# Multiple steady flows in a heated downflow duct

A cold gas is pushed down through a duct with hot surfaces. The surfaces warm the gas, the warm gas is lighter, and its buoyancy opposes the downflow. A slower gas gets warmer on its way through the duct and meets more buoyancy, but less friction. When the first effect outweighs the second at low speed, one pressure difference is compatible with three steady flows: two downward and one upward. The derivation below gives the condition, the range of pressure differences and the speeds.

## 1. Premises and conventions

The duct is vertical, with height $H$ and free flow area $A$. The coordinate $z$ runs downward from the top, $z=0$, to the bottom, $z=H$. The gas speed $u$ is positive for downflow and negative for upflow. The premises are:

1. The flow is steady, and temperature and speed are uniform over each cross-section.
2. The plena above and below the duct both hold gas of the same composition at temperature $T_0$. Gas therefore enters at $T_0$ from either end.
3. The heated surfaces have the uniform temperature $T_0+\Delta T$, with $\Delta T>0$. Their perimeter is $W$ and their heat transfer coefficient is $h$, independent of $u$. The other surfaces pass no heat.
4. Heat conduction along the duct and heats of reaction are left out.
5. The gas density is $\rho=\rho_0(1-\beta\theta)$, where $\theta=T-T_0$ and $\rho_0$ is the density at $T_0$. This change of density is kept in the weight of the gas and dropped elsewhere. Mass conservation then makes $u$ the same at every height.
6. Friction is linear in speed. Over the whole duct it takes the pressure $ru$, spread evenly along $H$, with $r>0$ independent of $u$. Entrance and exit losses are left out.

The heat capacity of the gas per volume at constant pressure is $C$, taken at $T_0$.

## 2. The driving pressure

Consider a slice of gas between $z$ and $z+dz$. Since $u$ is uniform and steady, the slice does not accelerate. The downward forces per volume add to zero:

$$-\frac{dp}{dz}+\rho g-\frac{r}{H}u=0 .$$

Integration from top to bottom gives

$$p(0)-p(H)=ru-g\int_0^H\rho\,dz .$$

Insert $\rho=\rho_0(1-\beta\theta)$ and move the weight of the cold gas to the left:

$$p(0)-p(H)+\rho_0gH=ru+\rho_0g\beta\int_0^H\theta\,dz .$$

The left side is the **driving pressure**

$$P=p(0)-p(H)+\rho_0gH .$$

It is zero when the plenum pressures differ by the weight of a column of cold gas at rest. A positive $P$ pushes downward. Define also the largest buoyant pressure, which belongs to a duct filled with gas at the surface temperature:

$$B=\rho_0g\beta\,\Delta T\,H .$$

The force balance becomes

$$P=ru+B\,\frac{1}{H}\int_0^H\frac{\theta}{\Delta T}\,dz. \tag{1}$$

The next task is to find the mean temperature excess as a function of $u$.

## 3. How far the gas is heated

The gas carries the heat flow $CAu\theta$, relative to $T_0$. Between $z$ and $z+dz$ the surfaces supply $hW(\Delta T-\theta)\,dz$. Hence

$$CAu\frac{d\theta}{dz}=hW(\Delta T-\theta).$$

Introduce the heating speed

$$u^*=\frac{hWH}{CA}.$$

Division by $CA$ gives

$$u\frac{d\theta}{dz}=\frac{u^*}{H}(\Delta T-\theta). \tag{2}$$

The ratio $u^*/|u|$ is the heating number of the gas.

**Downflow, $u>0$.** The gas enters at the top, so $\theta(0)=0$. Equation (2) says that $\Delta T-\theta$ decays exponentially with $z$:

$$\theta=\Delta T\left[1-\exp\left(-\frac{u^*z}{uH}\right)\right].$$

Its mean over the height, divided by $\Delta T$, is

$$\frac1H\int_0^H\frac{\theta}{\Delta T}dz=1-\frac{u}{u^*}\left(1-e^{-u^*/u}\right).$$

**Upflow, $u<0$.** The gas enters at the bottom, so $\theta(H)=0$. The solution of (2) is

$$\theta=\Delta T\left[1-\exp\left(-\frac{u^*(H-z)}{|u|H}\right)\right].$$

This is the downflow profile turned upside down, so its mean has the same form with $|u|$ in place of $u$.

**Gas at rest, $u=0$.** Equation (2) then requires $\theta=\Delta T$ throughout, and the mean fraction is 1.

With $s=|u|/u^*$, all cases are covered by

$$f(s)=1-s\left(1-e^{-1/s}\right),\qquad f(0)=1 .$$

Equation (1) is now

$$\boxed{P=ru+B\,f\!\left(\frac{|u|}{u^*}\right)} \tag{3}$$

For downflow it reads

$$P=ru+B\left[1-\frac{u}{u^*}\left(1-e^{-u^*/u}\right)\right].$$

For upflow the friction term changes sign and the buoyant term does not.

## 4. The shape of the heating function

Differentiate $f$ with the product rule. The derivative of $e^{-1/s}$ is $e^{-1/s}/s^2$, so

$$f'(s)=-\left(1-e^{-1/s}\right)+\frac1s e^{-1/s}=-k(1/s),$$

with

$$k(y)=1-(1+y)e^{-y},\qquad y=\frac1s .$$

The function $k$ starts at $k(0)=0$ and tends to 1 for $y\to\infty$. Its derivative is

$$k'(y)=y\,e^{-y}>0\quad(y>0).$$

So $k$ rises steadily from 0 to 1 and takes each value between them once. Three properties of $f$ follow:

- $f$ falls steadily with $s$, because $f'=-k<0$.
- $f\to1$ for $s\to0$, because $0<s(1-e^{-1/s})<s$.
- $f\to0$ for $s\to\infty$. Indeed $f$ is the mean of $1-e^{-x/s}$ over $0<x<1$. From $1-e^{-t}\le t$ one gets $0<f\le 1/(2s)$.

## 5. Counting the steady flows

Divide (3) by $B$ and define

$$a=\frac{ru^*}{B}.$$

**The upflow branch.** With $u=-su^*$,

$$\frac PB=-as+f(s).$$

Its derivative with respect to $s$ is $-a-k(1/s)<0$. As the upward speed grows from zero, $P/B$ falls steadily from 1 without lower bound. Every $P<B$ therefore has one upflow, and no $P\ge B$ has any.

**The downflow branch.** With $u=su^*$,

$$\frac PB=F(s)=as+f(s),\qquad F'(s)=a-k(1/s).$$

As $s$ grows from zero, $k(1/s)$ falls from 1 to 0. The slope $F'$ therefore rises steadily from $a-1$ to $a$. Two cases result.

*Case $a\ge1$, that is $B\le ru^*$.* Since $k<1$ at every $s>0$, the slope is positive. The downflow branch rises steadily from $P=B$. Downflows exist for $P>B$, one for each $P$. Together with the upflow branch and the state of rest at $P=B$, each driving pressure has one steady flow.

*Case $a<1$, that is $B>ru^*$.* The slope begins negative and ends positive. It vanishes once, at $s_m=1/y_m$, where

$$k(y_m)=1-(1+y_m)e^{-y_m}=a. \tag{4}$$

The downflow curve first falls from $P=B$ to a minimum at $u_m=u^*/y_m$, and then rises without bound. This is the fold.

The height of the minimum simplifies. From (4),

$$as_m=\frac{a}{y_m}=\frac{1-e^{-y_m}}{y_m}-e^{-y_m}.$$

Add $f(s_m)=1-(1-e^{-y_m})/y_m$. The fractions cancel, leaving

$$\boxed{P_m=B\left(1-e^{-y_m}\right)} \tag{5}$$

The factor in parentheses is the outlet temperature excess at the fold, as a fraction of $\Delta T$. Since it lies between 0 and 1, so does $P_m/B$.

The falling part takes each value between $P_m$ and $B$ once, and so does the rising part. With the upflow branch added, the count for $B>ru^*$ is:

| Driving pressure | Downflows | At rest | Upflows |
|---|---:|---:|---:|
| $P<P_m$ | 0 | 0 | 1 |
| $P=P_m$ | 1 | 0 | 1 |
| $P_m<P<B$ | 2 | 0 | 1 |
| $P=B$ | 1 | 1 | 0 |
| $P>B$ | 1 | 0 | 0 |

Thus, under the stated premises, $B>ru^*$ is necessary and sufficient for a range of driving pressures with two downflows and one upflow. That range is $P_m<P<B$.

The downflow at $P=B$ has a closed form. Setting $F(s)=1$ with $s>0$ gives $a=1-e^{-1/s}$, hence

$$u_B=\frac{u^*}{\ln[1/(1-a)]}. \tag{6}$$

This speed bounds the fast downflows of the three-flow range from above, while $u_m$ bounds them from below. The slow downflows lie between 0 and $u_m$.

## 6. What the fold means for flow control

Equation (3) assigns one $P$ to each $u$. If a controller imposes the speed in a single duct, the steady driving pressure is determined. If it imposes $P$ inside the three-flow range, the steady speed is not determined by $P$ alone.

On the slow downflow branch $dP/du<0$. A steady state at a slightly higher driving pressure on this branch has a lower speed: the added buoyancy exceeds the saved friction. On the fast branch $dP/du>0$, and a higher driving pressure belongs to a higher speed.

Several identical ducts between the same two plena share one value of $P$. Inside the three-flow range, each duct can satisfy the steady equations with any of the three speeds. Equal geometry and equal heating therefore do not by themselves imply equal flows. These statements concern the existence of steady states; their stability requires time-dependent balances.

## 7. Illustration: H₂ and SiCl₄ past warm silicon rods

Take a model of a warm-up stage in a silicon rod reactor. A mixture of H₂ and SiCl₄ at 100 kPa, with a SiCl₄ mole fraction of 0.05, enters at 400 K. The silicon rods are 40 K hotter. There are 4 rods, each 50 mm in diameter, inside a tube with an inner diameter of 160 mm. The heated height is 1 m. The tube wall passes no heat, and both plena are kept at the inlet temperature and composition.

Three parameters are assumed for the model: a molar heat capacity of the mixture of 32 J/(mol K), a heat transfer coefficient of 15 W/(m² K), and a friction coefficient $r$ of 0.12 Pa s/m. The gravitational acceleration is 9.81 m/s². The driving pressure is set to 0.25 Pa.

**Gas properties.** For an ideal gas with mean molecular mass $\bar m$ and molar heat capacity $c_p$,

$$\rho_0=\frac{p\bar m}{k_BT_0},\qquad C=\frac{pc_p}{RT_0},\qquad \beta=\frac1{T_0}.$$

Here $p$ is the reactor pressure. The molecular masses are 2.016 amu for H₂ and 169.9 amu for SiCl₄, and $\bar m$ is their mole-fraction average. The results are $\rho_0$ = 0.313 kg/m³ and $C$ = 962 J/(m³ K).

The linear density law can be checked against the ideal gas at fixed pressure. With $x=\theta/T_0$, the ideal-gas density deficit is $x/(1+x)$, while the linear law gives $x$. The linear law overstates the deficit by the factor $1+x$, which is at most 1.10 here.

**Geometry and heating speed.** For $N$ rods of diameter $D_r$ in a tube of diameter $D_t$,

$$A=\frac{\pi}{4}\left(D_t^2-ND_r^2\right),\qquad W=N\pi D_r .$$

This gives $A$ = 123 cm² and $W$ = 62.8 cm. The heating speed is $u^*=hWH/(CA)$ = 0.799 m/s.

**Test for the fold.** The two pressures to compare are

- $B$ = 0.307 Pa,
- $ru^*$ = 0.0959 Pa.

Since $B>ru^*$, the curve folds. Their ratio is $a$ = 0.312. Because $B$ is proportional to $\Delta T$ and $u^*$ does not depend on it, the fold appears in this model when the rod excess is above $a\,\Delta T$ = 12.5 K.

Equation (4) gives $y_m$ = 1.13. The fold lies at $u_m$ = 0.707 m/s, and (5) gives $P_m$ = 0.208 Pa. The set driving pressure lies between $P_m$ and $B$, so three steady flows exist. Equation (6) gives the upper bound of the fast downflows in the three-flow range, $u_B$ = 2.13 m/s.

**The three flows.** Solving (3) on its three branches gives:

| Steady flow | $u$ (m/s) | Friction $ru$ (Pa) | Buoyancy $Bf$ (Pa) | Outlet excess (K) |
|---|---:|---:|---:|---:|
| Slow downflow | 0.226 | 0.0271 | 0.223 | 38.8 |
| Fast downflow | 1.51 | 0.181 | 0.0686 | 16.4 |
| Upflow | −0.113 | −0.0136 | 0.264 | 40.0 |

In each row friction and buoyancy add up to the set driving pressure, apart from rounding. The outlet is at the bottom for the downflows and at the top for the upflow.

With the rods 40 K hotter than the inlet gas, the driving pressure (3) folds as a function of speed, whereas with the rods only 10 K hotter it rises steadily. Both curves are drawn for $r$ = 0.12 Pa s/m and $u^*$ = 0.799 m/s. The line at the set driving pressure of 0.25 Pa meets the folded curve at the three flows of the table and the other curve only once.

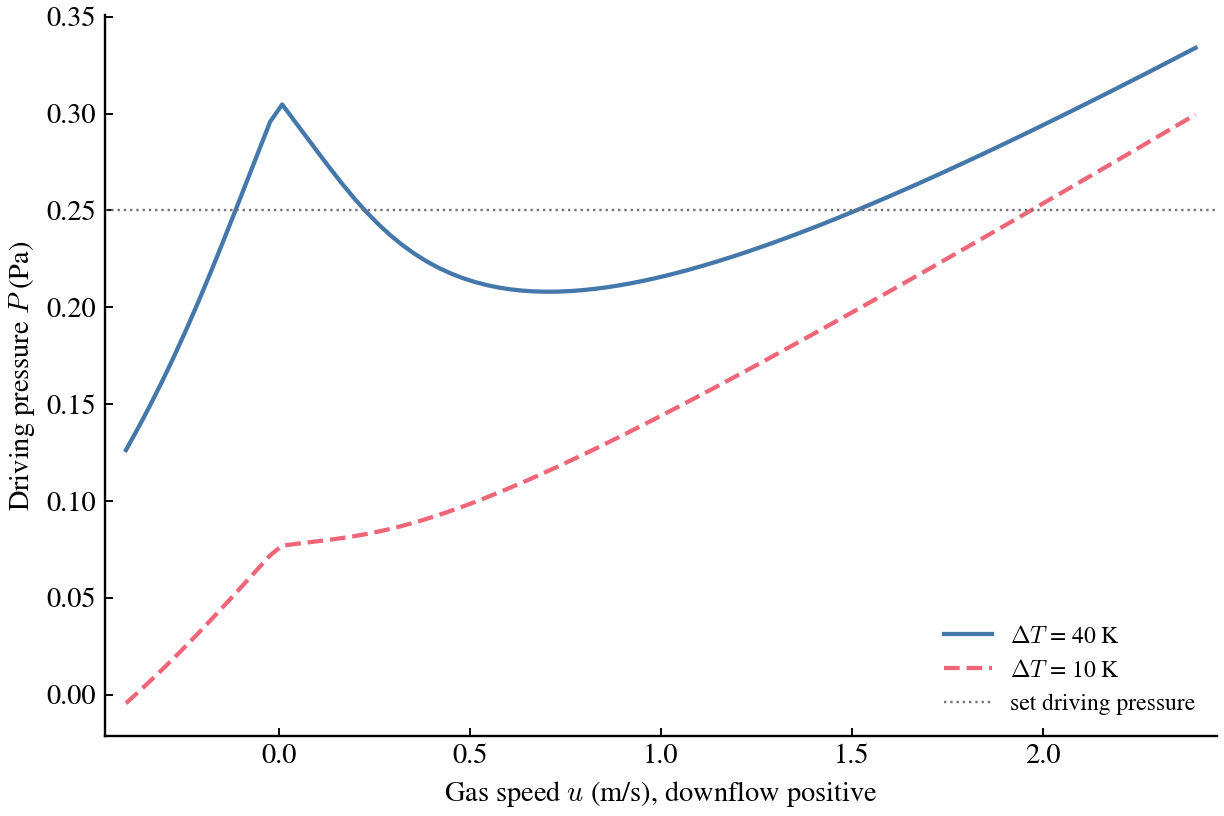

The difference between the plenum pressures follows from the definition of $P$:

$$p(H)-p(0)=\rho_0gH-P .$$

It equals 2.82 Pa for all three flows. In this model, that one pressure difference admits downflow at 0.226 m/s, downflow at 1.51 m/s, and upflow at 0.113 m/s.